# Phonons in the quantum-oscillation amplitude of lead

## Conventions and model

- Lead in its normal state, one closed orbit, field $B=$ 10 T, temperatures from 1 K to 4 K.
- $m_b$ is the band cyclotron mass without electron-phonon coupling, and $\omega_c=eB/m_b$ with $e>0$ is the bare cyclotron frequency.
- Energies are measured from the chemical potential $\mu$. Fermion Matsubara energies are $\varepsilon_n=(2n+1)\pi k_BT$.
- Green function: $G^{-1}(\xi,i\varepsilon_n)=i(\varepsilon_n+\zeta_n)-\xi$, so the self-energy is $\Sigma(i\varepsilon_n)=-i\zeta_n$.
- The coupling spectrum $\alpha^2F(W)$, with $W$ the phonon energy, is isotropic and independent of $T$ and $B$. The band is wide, with constant density of states, and vertex corrections are dropped.

The couplings at boson Matsubara energies are

$$\lambda(l)=2\int_0^\infty dW\,\frac{W\,\alpha^2F(W)}{W^2+(2\pi l k_BT)^2},\qquad \lambda\equiv\lambda(0).$$

Model spectrum: $\alpha^2F=\lambda W^2/W_D^2$ for $W<W_D$ and zero above, with $W_D=k_B\Theta_D$. The compiled Debye temperature is $\Theta_D=$ 105 K (listed by Wikipedia, temperature not stated). Assumed parameters: $\lambda=$ 1.5 and $m_b=$ 0.5 $m_e$. The amplitudes and masses below are therefore those of the model.

**Question.** Which mass sets the thermal damping of the $r$-th harmonic?

## Wrong attempt

**This attempt is wrong, and so is its answer.**

**Line 1.** At low energy $\zeta_n=\lambda\varepsilon_n$, which continues to $\Sigma(E)=-\lambda E$. The level condition $E-\Sigma(E)=\xi$ gives $E=\xi/(1+\lambda)$. The levels are therefore spaced by

$$\hbar\omega_c^*=\frac{\hbar\omega_c}{1+\lambda}.$$

**Line 2.** Each Matsubara energy damps the harmonic. Put the self-energy in the numerator and the level spacing in the denominator:

$$a_r\propto T\sum_{n\ge0}\exp\left[-\frac{2\pi r(\varepsilon_n+\zeta_n)}{\hbar\omega_c^*}\right].$$

**Line 3.** With $\zeta_0=\pi k_BT\lambda$, the $n=0$ term is

$$\exp\left[-\frac{2\pi^2r\,k_BT(1+\lambda)^2}{\hbar\omega_c}\right].$$

**Wrong answer.** The damping mass is $m_b(1+\lambda)^2$, here 3.12 $m_e$.

## Symptom

Test the attempt where the phonons respond statically. Let $T\to0$ at fixed $T/B$.

- The ratio $k_BT/\hbar\omega_c$ stays fixed, while $2\pi lk_BT/W_D\to0$ for each fixed $l$.
- Hence $\lambda(l)\to\lambda$ and $\zeta_n\to\lambda\varepsilon_n$.
- What remains is a ladder of sharp levels with spacing $\hbar\omega_c^*$, as in Line 1.

For independent fermion levels, temperature averages the zero-temperature grand potential with $-f'(E)$, where $f$ is the Fermi function. A harmonic of period $\hbar\omega_c^*$ in energy acquires the factor

$$\int_{-\infty}^{\infty}dE\,[-f'(E)]\cos\frac{2\pi rE}{\hbar\omega_c^*}=\frac{X^*}{\sinh X^*},\qquad X^*=\frac{2\pi^2r\,k_BT}{\hbar\omega_c^*}.$$

The attempt yields a different function. Its exponents become $(2n+1)(1+\lambda)X^*$, and the geometric series sums to

$$\sum_{n\ge0}e^{-(2n+1)(1+\lambda)X^*}=\frac{1}{2\sinh[(1+\lambda)X^*]}.$$

Levels spaced by $\hbar\omega_c^*$ require $\sinh X^*$. The attempt contradicts its own Line 1 for every $\lambda>0$, and the surplus factor in the argument is $1+\lambda$.

## Faulty line

**Line 2 is faulty.** The spacing $\hbar\omega_c^*$ was found by solving the level condition with $\Sigma$ included. Adding $\zeta_n$ to $\varepsilon_n$ inserts the same self-energy again.

In the static limit there are two equivalent ways to write the exponent:

$$\frac{\varepsilon_n+\zeta_n}{\hbar\omega_c}=\frac{(1+\lambda)\varepsilon_n}{\hbar\omega_c}=\frac{\varepsilon_n}{\hbar\omega_c^*}.$$

Either the numerator carries the coupling or the denominator does. At finite $T$, where $\zeta_n$ need not be proportional to $\varepsilon_n$, the first form is the one to derive.

## Mended derivation

### 1. Which part of the grand potential oscillates

Hold the phonon propagator fixed. By the Luttinger-Ward theorem the grand potential is stationary under changes of $\Sigma$. To first order in the oscillating part of $\Sigma$, the oscillation then comes from the logarithmic term evaluated with the smooth $\Sigma$. Per state of a Landau level and per spin,

$$L=-k_BT\sum_n\sum_{N\ge0}\ln\left[\xi_N-i(\varepsilon_n+\zeta_n)\right],\qquad \xi_N=\hbar\omega_c\left(N+\tfrac12\right)-\mu,$$

with the usual convergence factor understood. The spacing of $\xi_N$ is the bare one, because $\Sigma$ stands separately in the logarithm.

### 2. Poisson summation

Differentiate at fixed $\Sigma$:

$$\frac{\partial L}{\partial\mu}=k_BT\sum_n\sum_{N\ge0}\frac{1}{\xi_N-i(\varepsilon_n+\zeta_n)}.$$

Take the $r$-th Poisson harmonic with $r\ge1$. For $\mu\gg\hbar\omega_c$, extend the level integral to $-\infty$. With $x=\xi/\hbar\omega_c$ and $y_n=(\varepsilon_n+\zeta_n)/\hbar\omega_c>0$, closing the contour in the upper half-plane gives

$$\int_{-\infty}^{\infty}dx\,\frac{e^{2\pi irx}}{x-iy_n}=2\pi i\,e^{-2\pi ry_n}.$$

For negative $\varepsilon_n$ the pole lies below the axis and this integral vanishes. Those energies enter through harmonic $-r$, which supplies the complex conjugate. The phase from $N=x+\mu/\hbar\omega_c-\tfrac12$ is $(-1)^re^{2\pi ir\mu/\hbar\omega_c}$. Adding both parts,

$$\left.\frac{\partial L}{\partial\mu}\right|_r=-\frac{4\pi k_BT}{\hbar\omega_c}(-1)^r\sin\frac{2\pi r\mu}{\hbar\omega_c}\sum_{n\ge0}e^{-2\pi ry_n}.$$

Integration over $\mu$ gives

$$L_r=\frac{2k_BT}{r}(-1)^r\cos\frac{2\pi r\mu}{\hbar\omega_c}\;S_r,\qquad S_r=\sum_{n\ge0}\exp\left[-\frac{2\pi r(\varepsilon_n+\zeta_n)}{\hbar\omega_c}\right].$$

A parabolic dispersion along the field shifts $\mu$ by a real amount. It changes the phase by the same amount for every $n$, so the integration over that momentum multiplies all terms of $S_r$ by a common factor independent of $T$.

### 3. The self-energy

For the stated wide band,

$$-i\zeta_n=k_BT\sum_m\lambda(n-m)\int d\xi\,G(\xi,i\varepsilon_m),\qquad \int d\xi\,G(\xi,i\varepsilon_m)=-i\pi\,\mathrm{sgn}\,\varepsilon_m,$$

where the $\xi$ integral has symmetric limits. Hence $\zeta_n=\pi k_BT\sum_m\lambda(n-m)\,\mathrm{sgn}\,\varepsilon_m$.

Set $l=n-m$ and use $\lambda(-l)=\lambda(l)$. For $n\ge0$, terms with $l\le n$ carry a plus sign and those with $l>n$ a minus sign. Terms with $|l|>n$ cancel in pairs, leaving

$$\zeta_n=\pi k_BT\left[\lambda+2\sum_{l=1}^{n}\lambda(l)\right].$$

For $n=0$ the sum is empty, so $\zeta_0=\pi k_BT\lambda$ at every temperature.

### 4. Mass and Dingle term

The $n=0$ term of $S_r$ is

$$\exp\left[-\frac{2\pi^2r\,k_BT(1+\lambda)}{\hbar\omega_c}\right].$$

Once it dominates, the damping mass is

$$\boxed{m^*=m_b(1+\lambda)}$$

Here $m^*=$ 1.25 $m_e$. The whole phonon contribution to this exponent is the factor $1+\lambda$. No separate phonon Dingle term remains.

Elastic scattering can be added as $\Sigma_{\rm el}=-i\Gamma\,\mathrm{sgn}\,\varepsilon_n$. It raises every $\zeta_n$ with $n\ge0$ by $\Gamma$ and multiplies $S_r$ by $\exp(-2\pi r\Gamma/\hbar\omega_c)$. The bare $\omega_c$ stands there too.

### 5. The terms above $n=0$

Relative to $n=0$, term $n$ has weight

$$\exp\left\{-\frac{4\pi^2r\,k_BT}{\hbar\omega_c}\left[n+\sum_{l=1}^{n}\lambda(l)\right]\right\}.$$

For the model spectrum, with $v_l=2\pi lT/\Theta_D$ and $l\ge1$,

$$\lambda(l)=\lambda\left[1-v_l^2\ln\left(1+\frac1{v_l^2}\right)\right].$$

For $r=1$:

| $T$ (K) | $\lambda(1)$ | weight of $n=1$ relative to $n=0$ |
|---|---|---|
| 1 | 1.47 | 0.0265 |
| 4 | 1.25 | 1.81 × 10⁻⁶ |

The $n=0$ term therefore dominates at both ends of the range. At 1 K the sum exceeds the static result $1/(2\sinh X^*)$ by 0.13 %.

## Size of the error for the lead model

Compare the thermal sums for $r=1$, each taken through $n=3$. The wrong sum has every exponent multiplied by $1+\lambda$.

| $T$ (K) | correct $S_1$ | wrong $S_1$ | correct/wrong |
|---|---|---|---|
| 1 | 0.164 | 0.0101 | 16.1 |
| 4 | 6.45 × 10⁻⁴ | 1.06 × 10⁻⁸ | 6.11 × 10⁴ |

In the $n=0$ terms this ratio is

$$\exp\left[\frac{2\pi^2k_BT}{\hbar\omega_c}\lambda(1+\lambda)\right],$$

so the amplitude error grows exponentially with $T/B$.

The correct and the wrong thermal sum $S_1$, each taken through $n=3$, are compared in the figure as functions of temperature, with $B=$ 10 T, $\lambda=$ 1.5, $m_b=$ 0.5 $m_e$ and $\Theta_D=$ 105 K held fixed. On the logarithmic scale both curves are nearly straight, but the wrong one falls more steeply, so the gap between them widens steadily as $T$ rises.

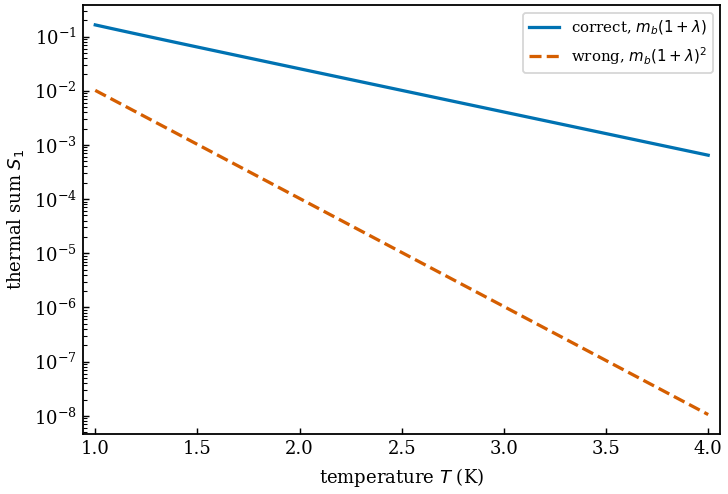

The slip also spoils the coupling inferred from a mass. Since $L_1/T\propto S_1$ at fixed field, the two correct model amplitudes define

$$m_{\rm fit}=\frac{\hbar eB}{2\pi^2k_B}\,\frac{\ln[S_1(T_1)/S_1(T_2)]}{T_2-T_1},$$

with $T_1=$ 1 K and $T_2=$ 4 K. This gives 1.26 $m_e$.

- Correct reading: $\lambda=m_{\rm fit}/m_b-1=$ 1.51. The small excess over the input comes from the terms with $n\ge1$, which raise the low-temperature amplitude most.
- Reading with the slip: $\lambda=\sqrt{m_{\rm fit}/m_b}-1=$ 0.585.

The slip overstates the damping mass by the factor $1+\lambda=$ 2.50 when $\lambda$ is known. When the mass is known, it understates $\lambda$.